Dear colleague,

The shortest coupler that sweeps the mismatch of two guides from $-\infty$ to $+\infty$, at constant coupling $\kappa$ and with adiabaticity parameter at most $\epsilon$, has length $L=1/(2\epsilon\kappa)$. Its unwanted supermode never carries more than $4\epsilon^2/(1+4\epsilon^2)$ of the power.

\section*{Model and dimensions}

I take two lossless single-mode guides with forward waves, orthonormal local modes and a real constant coupling $\kappa>0$. Counter-tapering sweeps the half mismatch $\delta=(\beta_2-\beta_1)/2$ of the propagation constants upwards through zero. With fields varying as $e^{i\beta z}$, unit total power and the mean phase removed, the amplitudes $a=(a_1,a_2)$ obey
\begin{equation}\label{cm}
\frac{da}{dz}=i\begin{pmatrix}-\delta&\kappa\\ \kappa&\delta\end{pmatrix}a .
\end{equation}
Write $\delta=-\Omega\cos\theta$ and $\kappa=\Omega\sin\theta$, with $\Omega=\sqrt{\delta^2+\kappa^2}$. The supermodes
\begin{equation}
u_+=\left(\cos\tfrac{\theta}{2},\ \sin\tfrac{\theta}{2}\right),\qquad
u_-=\left(-\sin\tfrac{\theta}{2},\ \cos\tfrac{\theta}{2}\right)
\end{equation}
have eigenvalues $\pm\Omega$. As $\theta$ runs from $0$ to $\pi$, $u_+$ moves from the first guide to the second. With a prime for $d/dz$, the local adiabaticity parameter is the rotation rate $\theta'/2$ over the splitting of these eigenvalues:
\begin{equation}\label{loc}
\epsilon_{\mathrm{loc}}=\frac{\theta'}{4\Omega}=\frac{\kappa\,\delta'}{4\Omega^3}.
\end{equation}

Equation~\eqref{cm} is unchanged when $\kappa$ and $\delta$ are multiplied by a common factor and $z$ is divided by it. For a given shape of sweep between $\delta=\pm\Delta$ over a length $\ell$, the powers therefore depend on two groups, $x=\kappa\ell$ and $D=\Delta/\kappa$. Wavelength and layer spacing act through these.

\section*{The shortest sweep}

Equation~\eqref{loc} gives $(-\cos\theta)'=4\kappa\epsilon_{\mathrm{loc}}$, so a full sweep has $\int\epsilon_{\mathrm{loc}}\,dz=1/(2\kappa)$. Under the constraint $\epsilon_{\mathrm{loc}}\le\epsilon$, the length is least when $\epsilon_{\mathrm{loc}}=\epsilon$ throughout. Then $\cos\theta=-2z/L$, with $z$ measured from the centre, and
\begin{equation}\label{profile}
L=\frac{1}{2\epsilon\kappa},\qquad
\delta(z)=\kappa\,\frac{2z/L}{\sqrt{1-(2z/L)^2}} .
\end{equation}

Define $K=\kappa L=1/(2\epsilon)$ and $W=\sqrt{1+K^2}$, and expand $a=b_+u_++b_-u_-$. Since $u_\pm'=\pm(\theta'/2)u_\mp$ and $\Omega=K\theta'/2$, the pair $b=(b_+,b_-)$ obeys an equation with constant coefficients,
\begin{equation}
\frac{db}{d\theta}=\frac{i}{2}Mb,\qquad
M=\begin{pmatrix}K&-i\\ i&-K\end{pmatrix}.
\end{equation}
Because $M^2$ is $W^2$ times the identity, the solution starting at $\theta_0$ is
\begin{equation}\label{sol}
b(\theta)=\left[\cos\frac{W(\theta-\theta_0)}{2}+\frac{iM}{W}\sin\frac{W(\theta-\theta_0)}{2}\right]b(\theta_0).
\end{equation}
If you launch $u_+$, the unwanted power is
\begin{equation}\label{bound}
|b_-|^2=\frac{\sin^2[W(\theta-\theta_0)/2]}{1+K^2}
\le\frac{1}{1+K^2}=\frac{4\epsilon^2}{1+4\epsilon^2}.
\end{equation}
At the exit of the full sweep it equals $P=W^{-2}\sin^2(\pi W/2)$.

\section*{Short and long couplers}

For $K\ll1$, inserting $W=1+K^2/2+\dots$ gives the transferred power
\begin{equation}
1-P=K^2-\left(1-\frac{\pi^2}{16}\right)K^4+O(K^6).
\end{equation}
The leading term is that of a uniform phase-matched coupler, for which Eq.~\eqref{cm} gives $\sin^2\kappa L$. For $K\gg1$, $W=K+K^{-1}/2+\dots$ and
\begin{equation}
P=\left(\frac{1}{K^2}-\frac{1}{K^4}+\dots\right)\sin^2\left(\frac{\pi K}{2}+\frac{\pi}{4K}+\dots\right).
\end{equation}
The bound crosses over from its plateau at 1 to the inverse-square law at $K=1$, that is $\epsilon=1/2$. Holding it to a value $p$ takes
\begin{equation}\label{Lp}
L=\frac{1}{\kappa}\sqrt{\frac{1-p}{p}} .
\end{equation}
Beneath the bound, $P$ vanishes at $K=\sqrt{4m^2-1}$ for $m=1,2,\dots$, first at $L=\sqrt3/\kappa$.

The exit power $P$ of the full sweep is compared with its bound $1/(1+K^2)$ in the figure, where both depend only on $K=\kappa L$. The bound has fallen to $1/2$ at the crossover, while $P$ drops faster and reaches zero at $K=\sqrt3$. Between successive zeros $P$ rises to touch the bound again, so a coupler shorter than Eq.~\eqref{Lp} requires keeps $P$ below $p$ only in windows around those zeros.

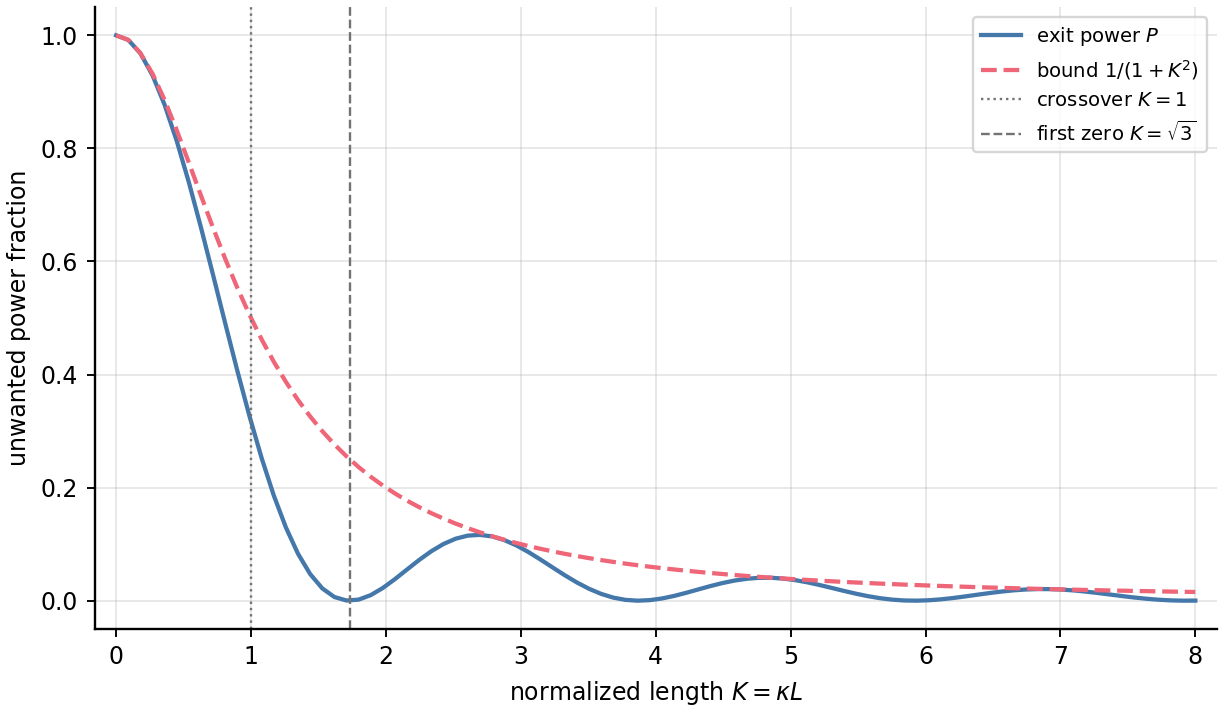

\section*{Finite mismatch}

Cut the profile~\eqref{profile} at $\delta=\pm\Delta$, keeping $K=1/(2\epsilon)$. The angle now runs from $\theta_0=\arctan(1/D)$ to $\pi-\theta_0$, and
\begin{equation}
\frac{\ell}{L}=\frac{D}{\sqrt{1+D^2}}=
\begin{cases}D-D^3/2+\dots,&D\ll1,\\ 1-1/(2D^2)+\dots,&D\gg1.\end{cases}
\end{equation}
The length thus saturates beyond $D=1$. If you launch and collect supermodes, the bound~\eqref{bound} holds unchanged.

Suppose instead that the coupling starts and stops abruptly, with $a$ continuous, and that the light enters in guide 1. Then $b(\theta_0)=(\cos\frac{\theta_0}{2},-\sin\frac{\theta_0}{2})$, and the amplitude left in guide 1 at the exit is $A=b_+\sin\frac{\theta_0}{2}-b_-\cos\frac{\theta_0}{2}$. Equation~\eqref{sol} gives
\begin{equation}
A=\frac{\cos\varphi+(D/W)\sin\varphi}{\sqrt{1+D^2}},\qquad \varphi=W\arctan D .
\end{equation}
For small $D$ at fixed $x=KD/\sqrt{1+D^2}$, the phase is $\varphi=x+D^2[x/6+1/(2x)]+\dots$, and the uniform coupler returns with a correction:
\begin{equation}
A=\cos x+D^2\left(\frac{\sin x}{2x}-\frac{\cos x}{2}-\frac{x\sin x}{6}\right)+O(D^4).
\end{equation}
For large $D$ at fixed $K$, $\varphi=\pi W/2-W/D+O(D^{-3})$, and the terms in $1/D$ cancel:
\begin{equation}
A=\frac{\sin(\pi W/2)}{W}\left(1+\frac{K^2}{2D^2}\right)+O(D^{-3}).
\end{equation}

For any $D$, the Cauchy--Schwarz inequality gives $A^2\le Q=(1+D^2/W^2)/(1+D^2)$. Since $1-Q=x^2/W^2$, this bound satisfies
\begin{equation}\label{Q}
\frac{Q}{1-Q}=\frac{1}{x^2}+\frac{1}{D^2}=\frac{1}{\kappa^2\ell^2}+\frac{\kappa^2}{\Delta^2}.
\end{equation}
The crossover lies at $x=D$, or $\ell=\Delta/\kappa^2$. For $x\ll D$ the length term dominates. For $x\gg D$ the ends dominate, and $Q$ levels off at $1/(1+D^2)$.

Now fix $\Delta$ and $\ell$, and let the profile be redrawn for each $\kappa$. The two terms in Eq.~\eqref{Q} have a fixed product, so their sum is least at the crossover, where it equals $2/(\Delta\ell)$. The shortest coupler of this family with abrupt ends and $Q=p$ therefore has
\begin{equation}\label{opt}
\ell_*=\frac{2(1-p)}{p\,\Delta},\qquad
\kappa_*=\Delta\sqrt{\frac{p}{2(1-p)}} .
\end{equation}
For small $p$ this length grows as $1/p$, whereas Eq.~\eqref{Lp} grows as $p^{-1/2}$.

\section*{Errors in coupling and mismatch}

Keep the drawn profile, and let the coupling become $r\kappa$. By Eq.~\eqref{loc}, $\epsilon_{\mathrm{loc}}/\epsilon=r[(y^2+1)/(y^2+r^2)]^{3/2}$, where $y=\delta/\kappa$. This ratio is $1/r^2$ at the centre and tends to $r$ for large $|y|$.

Alternatively, add a constant offset $\eta\kappa$, with $\eta>0$, to $\delta$. The ratio becomes $[(y^2+1)/((y+\eta)^2+1)]^{3/2}$, which is stationary where $y^2+\eta y=1$. At the negative root it takes its maximum $|y|^3$:
\begin{equation}
\frac{\epsilon_{\max}}{\epsilon}=\left(\frac{\eta}{2}+\sqrt{1+\frac{\eta^2}{4}}\right)^3=
\begin{cases}1+3\eta/2+\dots,&\eta\ll1,\\ \eta^3+3\eta+\dots,&\eta\gg1.\end{cases}
\end{equation}
The crossover offset is of order $\kappa$, and the peak doubles at $\eta=2^{1/3}-2^{-1/3}$. The bounds~\eqref{bound} and~\eqref{Q} have constant $\epsilon_{\mathrm{loc}}$ as their premise, so they refer to the coupler without these errors.

\section*{Numbers for the two nitride layers}

At $\lambda=1310$~nm I represent your two silicon nitride layers by a model with four assumed parameters, and the numbers below belong to that model. The coupling is $\kappa=50\,\mathrm{mm}^{-1}$, and it falls exponentially with layer spacing over a decay length $g_0=200$~nm. The effective-index difference $n_2-n_1$ reaches $\pm0.2$ at the ends, and it is proportional to the width difference of the guides with slope $0.4\,\mu\mathrm{m}^{-1}$.

From $\delta=\pi(n_2-n_1)/\lambda$ follow $\Delta=480\,\mathrm{mm}^{-1}$ and $D=9.59$. The crossover $K=1$ lies at $L=20\,\mu$m and the first zero of $P$ at $34.6\,\mu$m.

Choosing $\epsilon=0.05$ gives $L=200\,\mu$m, a bound of $0.990\,\%$ and an exit value $P=0.0061\,\%$. Half of $L$ lies within $|\delta|\le\kappa/\sqrt3$, which means width differences within $\pm30.1$~nm, against $\pm500$~nm at the cut ends.

The cut shortens the coupler to $199\,\mu$m, close to the crossover $\Delta/\kappa^2=192\,\mu$m. With abrupt ends it leaves $A^2=0.050\,\%$ in guide 1, under a bound $Q=2.05\,\%$. Equations~\eqref{Lp}, at the assumed $\kappa$, and~\eqref{opt} give these designs:

\begin{center}
\begin{tabular}{cccc}
$p$ (\%) & $L$ ($\mu$m) & $\ell_*$ ($\mu$m) & $\kappa_*$ (mm$^{-1}$)\\
\hline
10 & 60 & 38 & 113\\
1 & 199 & 413 & 34.1\\
0.1 & 632 & 4166 & 10.7
\end{tabular}
\end{center}

At the assumed $\kappa$ and $\Delta$, $Q$ stays above $1/(1+D^2)$ at any length, and this floor is about $1.08\,\%$. To reach $Q=1\,\%$ with abrupt ends at the assumed $\Delta$, you must weaken the coupling, and the optimum lies at a spacing larger by $g_0\ln(\kappa/\kappa_*)=76.6$~nm.

For the profile drawn at the assumed $\kappa$, the central $\epsilon_{\mathrm{loc}}$ doubles if the spacing is too large by $g_0\ln\sqrt{2}=69.3$~nm. The peak $\epsilon_{\mathrm{loc}}$ doubles if the width difference is offset by $24.3$~nm.